# Smith-Purcell radiation: dispersion relation and its response to changed conditions

## Result

An electron moves in vacuum at constant velocity $v=\beta c$ along $x$, at height $h$ above the top plane of a grating. The grating has period $d$ along $x$, $N$ identical periods, and long straight grooves along $y$. A distant observer in the plane that contains the beam and the grating normal sees the radiation at angle $\theta$ from the direction of motion. With $\gamma=1/\sqrt{1-\beta^2}$ and order $n=1,2,\dots$:

1. **Wavelength:** $\displaystyle \lambda=\frac dn\left(\frac1\beta-\cos\theta\right)$.
2. **Relative linewidth:** $\displaystyle w=\frac1{nN}$, the distance in frequency from the peak to the first zero, divided by the peak frequency.
3. **Coupling factor in the intensity:** $\displaystyle C=\exp\left(-\frac{4\pi h}{\beta\gamma\lambda}\right)$.

Inserting the wavelength into the third statement gives a form that shows the energy dependence directly:

$$C=\exp\left(-\frac{4\pi n h}{d\,D}\right),\qquad D=\gamma(1-\beta\cos\theta).$$

The premises are uniform motion, linear response of the grating, and the same response from every period apart from a time delay. The intensity also contains the radiating strength of a single period, which depends on groove shape, wavelength, angle and beam energy. A change of $h$ alone leaves that strength untouched, so the ratio of intensities then equals the ratio of $C$. For the other changes below, $C$ describes the coupling and not the whole intensity.

## The question

A beam of kinetic energy 3 MeV passes over a model grating of period 1 mm. The height $h=$ 0.2 mm and the number of periods $N=$ 40 are assumed. The first order is observed at $\theta=$ 90°. In which direction, and by how much, do wavelength, relative linewidth and coupling factor respond when one condition is changed?

## The answer

| Condition changed | $\lambda$ (mm) | $w$ (%) | $C$ |
|---|---|---|---|
| none | 1.01 | 2.50 | 0.694 |
| energy raised to 4 MeV | 1.01 | 2.50 | 0.752 |
| angle reduced to 60° | 0.511 | 2.50 | 0.485 |
| second order instead of first | 0.505 | 1.25 | 0.481 |
| period halved, grating length kept | 0.505 | 1.25 | 0.481 |
| height doubled | 1.01 | 2.50 | 0.481 |
| number of periods doubled, period kept | 1.01 | 1.25 | 0.694 |

The response to energy depends on where the observer stands. With the observer at 5°, the same rise in energy gives:

| Energy (MeV) | $\lambda$ (mm) | $w$ (%) | $C$ |
|---|---|---|---|
| 3 | 0.0146 | 2.50 | 9.50 × 10⁻¹² |
| 4 | 0.0103 | 2.50 | 7.92 × 10⁻¹³ |

Raising the energy improves the coupling at 90° and weakens it at 5°. The sign changes where $\cos\theta=\beta$.

## Proof of the result

### Wavelength

The electron reaches corresponding points of successive periods at intervals $d/v$. Light from the later point has a path to the distant observer that is shorter by $d\cos\theta$. The pulses from neighbouring periods therefore arrive separated by

$$t_p=\frac dv-\frac{d\cos\theta}{c}=\frac dc\left(\frac1\beta-\cos\theta\right).$$

This interval is positive because $\beta<1$. The pulses add in phase at angular frequency $\omega$ when $\omega t_p=2\pi n$. With $\omega=2\pi c/\lambda$ this condition reads $ct_p=n\lambda$, which is the stated dispersion relation.

### Linewidth

The sum of $N$ equal pulses multiplies the spectrum of one pulse by

$$A(\omega)=\left|\sum_{j=0}^{N-1}e^{ij\omega t_p}\right|^2=\frac{\sin^2(N\omega t_p/2)}{\sin^2(\omega t_p/2)}.$$

At $\omega t_p=2\pi n$ this factor has the value $N^2$. Its nearest zeros lie where $N\omega t_p/2$ has moved by $\pi$, that is, at $\omega t_p=2\pi(n\pm1/N)$. Dividing the displacement by $2\pi n$ gives $w=1/(nN)$.

The full width of $A$ at half its peak is a slightly smaller multiple of the same quantity. For the assumed number of periods it equals 0.886$/(nN)$.

In absolute frequency, the distance from peak to zero is

$$\Delta\nu=\frac{c}{\lambda}\,\frac1{nN}=\frac1{Nt_p}.$$

It is the inverse of the duration $Nt_p$ of the pulse train, and it does not depend on the order.

### Coupling

Radiation in the chosen plane has no phase variation along the grooves. Because the grating is uniform along $y$, this radiation is driven by the field of the electron integrated over $y$.

In the rest frame of the electron, integrating the Coulomb field over $y$ gives a transverse component proportional to $s/(x'^2+s^2)$ and a longitudinal one proportional to $x'/(x'^2+s^2)$. Here $s$ is the distance below the beam and $x'$ the coordinate along it. In the laboratory $x'=-\gamma v\tau$ with $\tau=t-x/v$, and the transverse electric field is multiplied by $\gamma$. With $a=s/(\gamma v)$ the two components become

$$E_\perp\propto\frac1v\,\frac{a}{\tau^2+a^2},\qquad E_\parallel\propto-\frac1{\gamma v}\,\frac{\tau}{\tau^2+a^2}.$$

Their frequency content follows from

$$\frac{a}{\tau^2+a^2}=\int_0^\infty e^{-a\omega}\cos\omega\tau\,d\omega,\qquad
\frac{\tau}{\tau^2+a^2}=\int_0^\infty e^{-a\omega}\sin\omega\tau\,d\omega.$$

Every frequency component thus decays as $e^{-\omega s/(\gamma v)}$. The magnetic field is proportional to $E_\perp$ and decays in the same way.

At a point of the grating with vertical coordinate $z\le0$ the distance is $s=h-z$. The height enters through the common factor $e^{-\omega h/(\gamma v)}$. By linearity the radiated amplitude carries this factor, and the intensity carries its square:

$$C=e^{-2\omega h/(\gamma\beta c)}=e^{-4\pi h/(\beta\gamma\lambda)}.$$

## The responses, one by one

### Higher energy, observer at right angles

**Reasoning.** At 90° the cosine vanishes and the first-order wavelength is $d/\beta$. More energy raises $\beta$, so the wavelength falls. It cannot fall below $d$, because $\beta$ stays below 1. The largest possible relative drop is therefore $1-\beta$, which is 1.06 % for the starting beam. This is less than the relative linewidth of 2.50 %, so no increase of energy, however large, can move the line by its own width.

The coupling behaves differently. At this angle $D=\gamma$, and $\gamma$ has no upper bound. The exponent of $C$ shrinks as $1/\gamma$, so $C$ rises.

**Calculation.** From $\gamma=1+T/(m_ec^2)$, with $T$ the kinetic energy, $\gamma$ goes from 6.87 to 8.83. The wavelength drops by 0.424 %. The exponent $4\pi h/(\beta\gamma\lambda)$ goes from 0.366 to 0.285, and $C$ rises from 0.694 to 0.752.

### Higher energy, observer near the beam direction

**Reasoning.** The energy enters the wavelength through $d/(n\beta)$, without the angle. The absolute shift is thus the same at every angle:

$$\frac{d\lambda}{d\gamma}=-\frac dn\,\frac1{(\gamma^2-1)^{3/2}}.$$

The wavelength on which this shift acts is not the same. In first order it can be written as

$$\frac\lambda d=\left(\frac1\beta-1\right)+(1-\cos\theta).$$

At 5° and 3 MeV the two terms are 0.0108 and 0.00381. The larger one is the term that shrinks with energy, so the relative drop is now large.

The coupling depends on the product $\beta\gamma\lambda$, in which $\beta\gamma$ grows while $\lambda$ falls. To see which wins, write $D=\gamma-\sqrt{\gamma^2-1}\,\cos\theta$ and differentiate at fixed angle:

$$\frac{dD}{d\gamma}=1-\frac{\cos\theta}{\beta}.$$

For $\cos\theta<\beta$ the growth of $\beta\gamma$ wins and the coupling improves. For $\cos\theta>\beta$ the fall of the wavelength wins and the coupling weakens. At 3 MeV the dividing angle $\arccos\beta$ is 8.37°, so an observer at 5° stands on the side where more energy weakens the coupling.

**Calculation.** The wavelength falls by 0.00428 mm, the same amount as at 90°. Relative to the starting wavelength this is 29.4 %, more than the linewidth. The exponent of $C$ rises from 25.4 to 27.9, which multiplies the coupling factor by 0.0834.

The trend at this angle reverses when $\beta=\cos\theta$, or $\gamma=1/\sin\theta$. That corresponds to a kinetic energy of 5.35 MeV. Both energies compared here lie below it, so the coupling falls throughout the interval between them.

At 5° the exponent of $C$ first rises with energy and then falls, whereas at 90° it falls over the whole range shown. The curves give this exponent against the kinetic energy in first order, with $d=$ 1 mm and $h=$ 0.2 mm held fixed; a larger exponent means weaker coupling. The vertical line at 5.35 MeV marks the maximum of the curve for 5°, where the coupling is weakest.

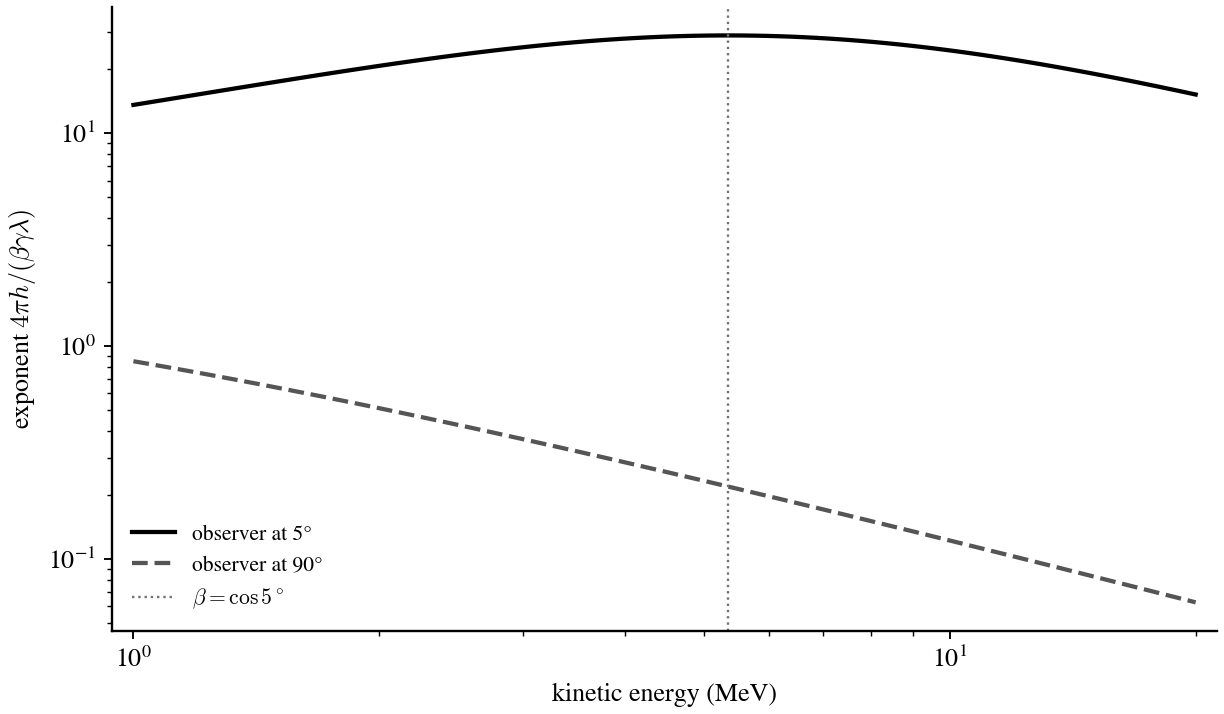

### Smaller angle

**Reasoning.** Turning the observer towards the beam direction shortens the interval between pulses, because the light from later periods saves more path. The wavelength falls. At 60° the cosine is $1/2$, so $\lambda/d$ changes from $1/\beta$ to $1/\beta-1/2$. Since $1/\beta$ exceeds 1, slightly more than half of the wavelength remains. The coupling exponent is inversely proportional to $\lambda$ at fixed energy and therefore slightly less than doubles. The new $C$ lies just above the square of the old one.

The relative linewidth contains neither angle nor wavelength and stays fixed. The absolute frequency width grows, because the pulse train has become shorter.

**Calculation.** The wavelength falls from 1.01 mm to 0.511 mm, and $C$ from 0.694 to 0.485. The square of the old coupling factor is 0.481.

For small turns the slope is $d\lambda/d\theta=(d/n)\sin\theta$. The line moves by one linewidth, $\lambda/(nN)$, for a turn of

$$\delta\theta=\frac{\lambda}{Nd\sin\theta}.$$

Starting from 90° this is 1.45°. A small turn of the observer thus achieves what no increase of beam energy can achieve at that angle.

### Second order instead of first

**Reasoning.** At fixed angle the interval between pulses is unchanged, and two wavelengths now fit into the path $ct_p$ where one did before. The wavelength halves. The relative linewidth also halves, while the absolute frequency width remains $1/(Nt_p)$. Halving the wavelength doubles the exponent of $C$, so $C$ is squared.

**Calculation.** The wavelength becomes 0.505 mm, the relative linewidth 1.25 %, and the coupling factor 0.481. The frequency width is 7.42 GHz in both orders.

### Half the period, same grating length

**Reasoning.** A finer period brings the pulses closer together and halves the first-order wavelength. Keeping the length $Nd$ fixed doubles $N$, so the relative linewidth halves. The duration of the pulse train,

$$Nt_p=\frac{Nd}{c}\left(\frac1\beta-\cos\theta\right),$$

does not change, and neither does the absolute frequency width. The exponent of $C$ doubles through the wavelength.

**Calculation.** The values are $\lambda=$ 0.505 mm, $w=$ 1.25 % and $C=$ 0.481. They coincide with those for the second order of the original grating. Wavelength, linewidth and coupling factor therefore cannot tell these two cases apart. A difference in intensity can come from the radiating strength of the period.

### Greater height

**Reasoning.** The height appears neither in the pulse interval nor in the number of pulses. Line position and linewidth stay where they are. The intensity falls by a factor $e$ for each additional height

$$\ell=\frac{\beta\gamma\lambda}{4\pi}=\frac{dD}{4\pi n}.$$

Doubling $h$ squares $C$.

**Calculation.** At the start $\ell=$ 0.547 mm, which is larger than the assumed height. Raising the beam by another 0.2 mm reduces $C$ from 0.694 to 0.481. Here the intensity itself is multiplied by 0.694, because the radiating strength of each period is unchanged.

### More periods of the same kind

**Reasoning.** Additional periods lengthen the pulse train without changing its interval. The wavelength and the coupling factor stay fixed, and doubling $N$ halves the linewidth. The peak value $N^2$ of the array factor becomes four times as large.

The average of $A$ over one order, $\omega t_p$ running through $2\pi$, equals $N$, because the cross terms in the squared sum average to zero. If the spectrum of one pulse is taken as constant over that interval, the energy radiated into the order at a given angle doubles.

**Calculation.** The relative linewidth falls from 2.50 % to 1.25 %. The frequency width falls from 7.42 GHz to 3.71 GHz.